# Is the classical partition function an upper limit on the quantum one?

**Question.** For a harmonic mode with $u=\hbar\omega/k_BT$, the quantum partition function is $1/[2\sinh(u/2)]$ and the classical one is $1/u$. Since $2\sinh(u/2)\ge u$, the classical one is the larger. I want to treat a hydrogen atom on an interstitial site in niobium without committing myself to a harmonic well. Does the inequality survive for a general potential? Is there also a limit from the other side, so that classical integrals bracket the quantum free energy? I would like a derivation that does not rely on an expansion in $\hbar$.

---

**Answer.** Yes to both, under the premises below. The quantum free energy lies between the classical free energy of the potential $U$ and the classical free energy of a Gaussian-smoothed potential $W$. The derivation writes the partition function as an integral that contains two averages, and applies the convexity of the exponential to each in turn.

## Premises and conventions

1. The system has $d$ Cartesian coordinates $\mathbf x$, each running over the whole real line, and the Hamiltonian is
$$H=K+U(\mathbf x),\qquad K=\frac{\mathbf p^2}{2m}.$$
Unequal masses $m_i$ are brought to this form by rescaling each coordinate by $\sqrt{m_i/m}$.
2. The particles obey Boltzmann statistics: the trace runs over all states, with no symmetrisation. A factor $1/N!$ for $N$ identical particles would multiply every partition function below alike, so it is omitted.
3. $U$ is continuous, bounded below and grows no faster than a polynomial, and $\int e^{-\beta U}d\mathbf x$ is finite for every $\beta=1/k_BT>0$.

The quantum partition function and free energy are $Z=\operatorname{Tr}e^{-\beta H}$ and $F=-k_BT\ln Z$. The classical ones use the phase-space measure $d\mathbf x\,d\mathbf p/(2\pi\hbar)^d$. Doing the Gaussian momentum integral gives

$$Z_{\rm cl}[U]=\frac1{\Lambda^d}\int e^{-\beta U(\mathbf x)}\,d\mathbf x,\qquad \Lambda=\sqrt{\frac{2\pi\beta\hbar^2}{m}},\tag{1}$$

and $F_{\rm cl}[U]=-k_BT\ln Z_{\rm cl}[U]$.

We need Jensen's inequality for the exponential. For any normalised average with non-negative weights and any real $X$ with finite mean $\bar X$,

$$\overline{e^{-X}}\ \ge\ e^{-\bar X}.\tag{2}$$

To prove it, average the tangent inequality $e^{-X}\ge e^{-\bar X}[1-(X-\bar X)]$; the linear term averages to zero.

## Step 1: the classical partition function as a trace

Inserting momentum eigenstates gives the free-particle kernel for any $\tau>0$:

$$\begin{aligned}\rho_\tau(\mathbf x-\mathbf x')&=\langle\mathbf x|e^{-\tau K}|\mathbf x'\rangle=\int\frac{d\mathbf p}{(2\pi\hbar)^d}\,e^{-\tau\mathbf p^2/2m+i\mathbf p\cdot(\mathbf x-\mathbf x')/\hbar}\\&=\left(\frac{m}{2\pi\hbar^2\tau}\right)^{d/2}\exp\left[-\frac{m|\mathbf x-\mathbf x'|^2}{2\hbar^2\tau}\right].\end{aligned}\tag{3}$$

This is a positive, normalised Gaussian with variance $\hbar^2\tau/m$ in each component. Its value at the origin for $\tau=\beta$ is $\rho_\beta(0)=\Lambda^{-d}$. Because $e^{-\tau K}e^{-\tau'K}=e^{-(\tau+\tau')K}$, kernels compose as

$$\int\rho_\tau(\mathbf x-\mathbf x'')\,\rho_{\tau'}(\mathbf x''-\mathbf x')\,d\mathbf x''=\rho_{\tau+\tau'}(\mathbf x-\mathbf x').\tag{4}$$

The operator $e^{-\beta U}$ is diagonal in position, so

$$\operatorname{Tr}\left[e^{-\beta K}e^{-\beta U}\right]=\int\rho_\beta(0)\,e^{-\beta U(\mathbf x)}\,d\mathbf x=Z_{\rm cl}[U].\tag{5}$$

The classical partition function is therefore what results from splitting $e^{-\beta(K+U)}$ into two factors as though $K$ and $U$ commuted.

## Step 2: the quantum partition function as a closed chain

Under premises 1 and 3 the Trotter product formula holds for the trace:

$$Z=\lim_{P\to\infty}Z_P,\qquad Z_P=\operatorname{Tr}\left[\left(e^{-\beta K/P}e^{-\beta U/P}\right)^P\right].$$

Inserting position eigenstates between the $P$ factors gives an integral over a closed chain of points $\mathbf x_0,\dots,\mathbf x_{P-1}$, with $\mathbf x_P\equiv\mathbf x_0$:

$$Z_P=\int G\,\exp\left[-\frac\beta P\sum_{k=0}^{P-1}U(\mathbf x_k)\right]\prod_k d\mathbf x_k,\qquad G=\prod_{k=0}^{P-1}\rho_{\beta/P}(\mathbf x_{k+1}-\mathbf x_k).$$

Now separate the position of the chain from its shape. Define the centroid $\mathbf c$ and the displacements $\mathbf y_k$ by

$$\mathbf c=\frac1P\sum_k\mathbf x_k,\qquad \mathbf y_k=\mathbf x_k-\mathbf c,\qquad\sum_k\mathbf y_k=0.$$

This change of variables is linear, so its Jacobian is constant. The weight $G$ depends on differences of points and hence not on $\mathbf c$. Its exponent is a negative multiple of $\sum_k|\mathbf y_{k+1}-\mathbf y_k|^2$. That sum vanishes when all the $\mathbf y_k$ are equal, which by the constraint means all zero, and it is positive otherwise. Therefore

$$G\prod_k d\mathbf x_k=A\,d\mathbf c\,d\mu(\mathbf y),$$

where $d\mu$ is a normalised Gaussian distribution of shapes with zero mean, and $A$ is a constant.

To find $A$, integrate an arbitrary integrable function $f(\mathbf x_0)$ against both sides. On the left, repeated use of (4) removes all the other points and leaves $\rho_\beta(0)\int f=\Lambda^{-d}\int f$. On the right, $\int f(\mathbf c+\mathbf y_0)\,d\mathbf c=\int f$ for every shape, which leaves $A\int f$. Thus $A=\Lambda^{-d}$. Writing $\langle\cdots\rangle$ for the average over shapes,

$$Z_P=\frac1{\Lambda^d}\int d\mathbf c\left\langle\exp\left[-\frac\beta P\sum_{k=0}^{P-1}U(\mathbf c+\mathbf y_k)\right]\right\rangle.\tag{6}$$

Equation (6) contains two averages. The mean over the points $k$ stands inside the exponential, and the mean over shapes stands outside it.

## Step 3: the upper limit on $Z$

Apply (2) to the mean over $k$, at fixed centroid and shape:

$$\exp\left[-\frac\beta P\sum_kU(\mathbf c+\mathbf y_k)\right]\le\frac1P\sum_ke^{-\beta U(\mathbf c+\mathbf y_k)}.$$

The weight in (6) is positive, so the inequality survives integration. The integrand is non-negative, so Tonelli's theorem allows the $\mathbf c$ integral to be done first. In term $k$, the shift $\mathbf x=\mathbf c+\mathbf y_k$ turns it into $\int e^{-\beta U(\mathbf x)}d\mathbf x$, whatever the shape. The $P$ terms are then equal, and

$$Z_P\le Z_{\rm cl}[U]\quad\text{for every }P.$$

Letting $P\to\infty$ and using (5) gives

$$\boxed{\operatorname{Tr}e^{-\beta(K+U)}\le\operatorname{Tr}\left[e^{-\beta K}e^{-\beta U}\right]=\frac1{\Lambda^d}\int e^{-\beta U}d\mathbf x}\tag{7}$$

This is the **Golden–Thompson inequality** for the pair $K$ and $U$. Since $-k_BT\ln Z$ decreases as $Z$ increases, it says that $F\ge F_{\rm cl}[U]$.

## Step 4: the size of the chain

The other limit requires the distribution of a single displacement $\mathbf y_k$. It is Gaussian with zero mean, because $d\mu$ is. The weight $G$ factorises over Cartesian components and is unchanged by a cyclic relabelling of the points. The components are thus independent and share one variance $\sigma_P^2$, the same for every $k$.

Consider one component, and two points $l$ links apart, with $1\le l\le P-1$. They are joined by two arcs, of $l$ and $P-l$ links. Integrating out the intermediate points with (4) leaves a product of two Gaussians in the separation, with variances

$$a=\frac{\beta\hbar^2}{m}\frac lP,\qquad b=\frac{\beta\hbar^2}{m}\frac{P-l}{P}.$$

Inverse variances add in such a product, so

$$\left\langle(y_{k+l}-y_k)^2\right\rangle=\frac{ab}{a+b}=\frac{\beta\hbar^2}{m}\frac{l(P-l)}{P^2},$$

with indices taken modulo $P$. The formula also holds for $l=0$, where both sides vanish.

Expanding the square and using $\sum_ky_k=0$ gives the identity $\sum_{j,k}(y_j-y_k)^2=2P\sum_ky_k^2$. Its right side averages to $2P^2\sigma_P^2$. On its left side each value of $l$ occurs $P$ times, and

$$\sum_{l=0}^{P-1}l(P-l)=\frac{P^2(P-1)}{2}-\frac{P(P-1)(2P-1)}{6}=\frac{P(P^2-1)}{6}.$$

Equating the two averages yields

$$\sigma_P^2=\frac{\beta\hbar^2}{12m}\left(1-\frac1{P^2}\right)\ \longrightarrow\ \sigma^2=\frac{\beta\hbar^2}{12m}=\frac{\Lambda^2}{24\pi}\qquad(P\to\infty).\tag{8}$$

## Step 5: the lower limit on $Z$

Return to (6) and apply (2) to the mean over shapes, at fixed centroid:

$$\left\langle\exp\left[-\frac\beta P\sum_kU(\mathbf c+\mathbf y_k)\right]\right\rangle\ge\exp\left[-\frac\beta P\sum_k\langle U(\mathbf c+\mathbf y_k)\rangle\right]=e^{-\beta W_P(\mathbf c)}.$$

By Step 4 all $P$ terms in the last sum are equal. Their common value $W_P(\mathbf c)$ is $U$ averaged over a Gaussian of variance $\sigma_P^2$ per component, centred on $\mathbf c$. Integration over $\mathbf c$ gives $Z_P\ge Z_{\rm cl}[W_P]$.

Since $U$ is continuous and polynomially bounded, dominated convergence shows that $W_P$ tends at every point to the **Feynman–Hibbs potential**

$$W(\mathbf c)=\int\frac{d\mathbf y}{(2\pi\sigma^2)^{d/2}}\,e^{-\mathbf y^2/2\sigma^2}\,U(\mathbf c+\mathbf y).\tag{9}$$

The functions $e^{-\beta W_P}$ are non-negative, so Fatou's lemma gives

$$Z=\lim_{P\to\infty}Z_P\ge\liminf_{P\to\infty}Z_{\rm cl}[W_P]\ge Z_{\rm cl}[W].$$

Together with (7), this is the bracket you asked for:

$$\boxed{F_{\rm cl}[U]\le F\le F_{\rm cl}[W]}\tag{10}$$

It holds at every $T>0$ under premises 1 to 3. Both ends are configuration integrals of the form (1). The potential $W$ depends on mass and temperature through $\sigma^2$.

## Step 6: the width of the bracket

Suppose in addition that $U$ has continuous, polynomially bounded first and second derivatives, and that $\nabla^2U\le\kappa$ everywhere for some constant $\kappa$. Let $\boldsymbol\xi$ have independent Gaussian components of zero mean and unit variance, and let a bar denote the average over them. Differentiating and then integrating by parts in $\boldsymbol\xi$ gives

$$\frac{\partial}{\partial s}\overline{U(\mathbf c+\sqrt s\,\boldsymbol\xi)}=\frac1{2\sqrt s}\,\overline{\boldsymbol\xi\cdot\nabla U}=\frac12\,\overline{\nabla^2U}\le\frac\kappa2.$$

The average being differentiated equals $U$ at $s=0$ and $W$ at $s=\sigma^2$. Hence $W\le U+\kappa\sigma^2/2$ at every point, and by (1) the same inequality holds between the two classical free energies. With (8) and (10),

$$0\le F-F_{\rm cl}[U]\le\frac{\hbar^2\kappa}{24\,mk_BT}.\tag{11}$$

For such a potential the difference $F-F_{\rm cl}[U]$ therefore tends to zero from above as the mass or the temperature grows.

## The harmonic mode

Take $d=1$ and $U=\tfrac12m\omega^2x^2$, with $u=\beta\hbar\omega$. Summing over the levels $\hbar\omega(n+\tfrac12)$ and evaluating (1) give

$$Z=\sum_{n=0}^\infty e^{-u(n+1/2)}=\frac1{2\sinh(u/2)},\qquad Z_{\rm cl}[U]=\frac1\Lambda\sqrt{\frac{2\pi}{\beta m\omega^2}}=\frac1u.$$

The smoothing (9) adds a constant:

$$W=U+\tfrac12m\omega^2\sigma^2=U+k_BT\,\frac{u^2}{24}.$$

The bracket (10) thus becomes

$$\ln u\le\ln\left[2\sinh\frac u2\right]\le\ln u+\frac{u^2}{24},\tag{12}$$

where the three members are $\beta F_{\rm cl}[U]$, $\beta F$ and $\beta F_{\rm cl}[W]$. The left inequality is your $2\sinh(u/2)\ge u$. The width of the bracket equals the right side of (11) with $\kappa=m\omega^2$.

Both inequalities can be checked independently from the series

$$\frac{2\sinh(u/2)}{u}=\sum_{n=0}^\infty\frac{(u/2)^{2n}}{(2n+1)!}.$$

The first term is 1 and the others are positive, which gives the left one. For the right one, $(2n+1)!=\prod_{j=1}^n2j(2j+1)\ge6^n\,n!$, so the series is at most $\sum_n(u^2/24)^n/n!=e^{u^2/24}$.

The same mode shows that premise 2 cannot be dropped. For two non-interacting spinless bosons in this well, the sum over level pairs $n_1\le n_2$ is $Z_B=\tfrac12[Z(u)^2+Z(2u)]$. The classical value, including the factor $1/2!$, is $1/(2u^2)$. Using $Z(u)\ge e^{-u^2/24}/u$ from (12) and $e^{-t}\ge1-t$,

$$Z_B-\frac1{2u^2}\ge\frac{1-u^2/6}{4u}-\frac1{24}\ge\frac16\qquad\text{for }0<u\le1.$$

In this range the boson partition function exceeds the classical one.

## Numerical illustration

Model the hydrogen atom on an interstitial site of a niobium wiring line as a particle of mass 1.008 amu in a fixed, isotropic harmonic well. Take an assumed vibrational quantum $\hbar\omega$ = 100 meV for each of its three modes. The numbers that follow belong to this model.

At 300 K the thermal wavelength is $\Lambda$ = 1.00 Å, and (8) gives a smoothing width $\sigma$ = 0.116 Å. The smoothing raises the potential by $\tfrac12m\omega^2\sigma^2$ = 16.1 meV per mode. Equation (12) gives these free energies per mode, measured from the bottom of the well:

| $T$ (K) | $u$ | $F_{\rm cl}[U]$ (meV) | $F$ (meV) | $F_{\rm cl}[W]$ (meV) |
|---|---|---|---|---|
| 150 | 7.74 | 26.4 | 50.0 | 58.7 |
| 300 | 3.87 | 35.0 | 49.5 | 51.1 |
| 600 | 1.93 | 34.1 | 41.9 | 42.2 |

In each row $F$ lies inside the bracket and nearer its upper end. The width is $(\hbar\omega)^2/(24k_BT)$, so it halves from one row to the next.

The quantum free energy $F$ of one mode is compared with its two classical limits in the plot, as a function of temperature at fixed $\hbar\omega$ = 100 meV. On cooling, $F$ levels off at the zero-point energy $\hbar\omega/2$ = 50.0 meV, while $F_{\rm cl}[U]$ falls away below it and $F_{\rm cl}[W]$ climbs above it. On heating, the bracket narrows as $1/T$, and $F$ merges with $F_{\rm cl}[W]$ while $F_{\rm cl}[U]$ still lies visibly lower.

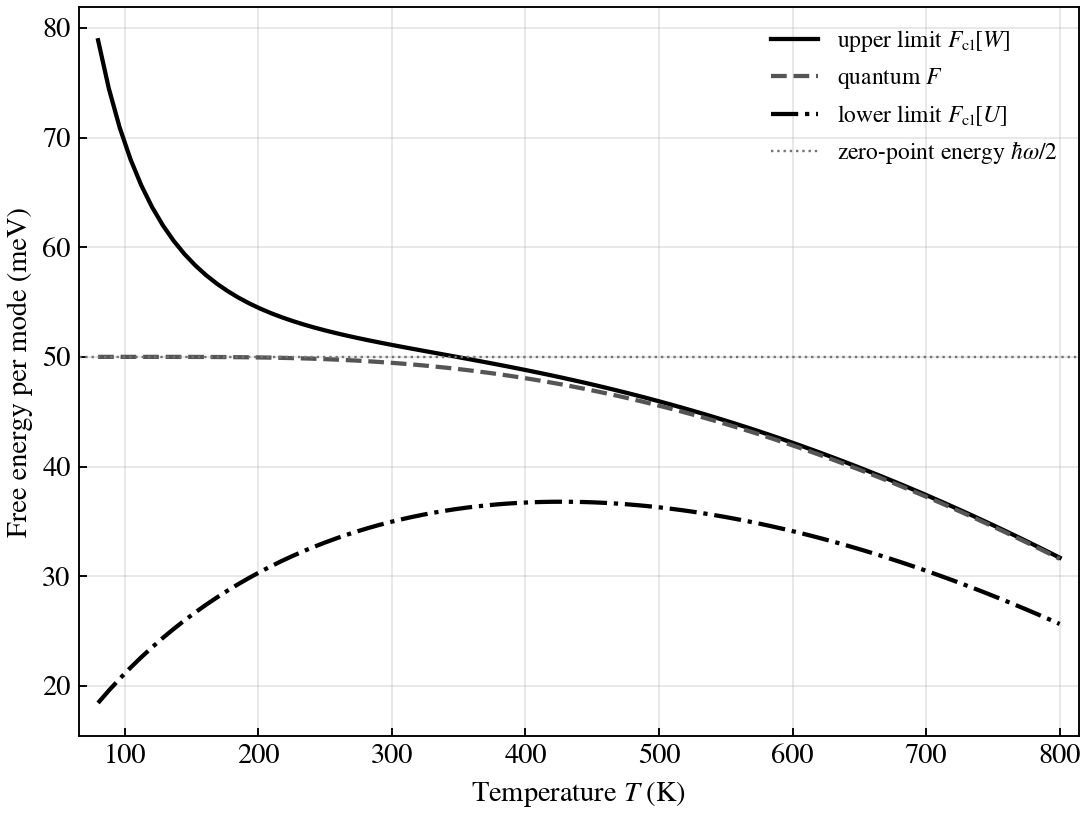

The three modes are independent, so their partition functions multiply. For the whole atom,

$$e^{-u^2/8}\le\frac{Z}{Z_{\rm cl}[U]}=\left[\frac{u}{2\sinh(u/2)}\right]^3\le1.$$

At 300 K the two classical integrals confine this ratio to the interval from 0.154 to 1, and the sum over quantum levels gives 0.186. The classical treatment of the model site thus overestimates its partition function by a factor of 5.37 and underestimates its free energy by 43.4 meV, within the limit of 48.4 meV set by (11).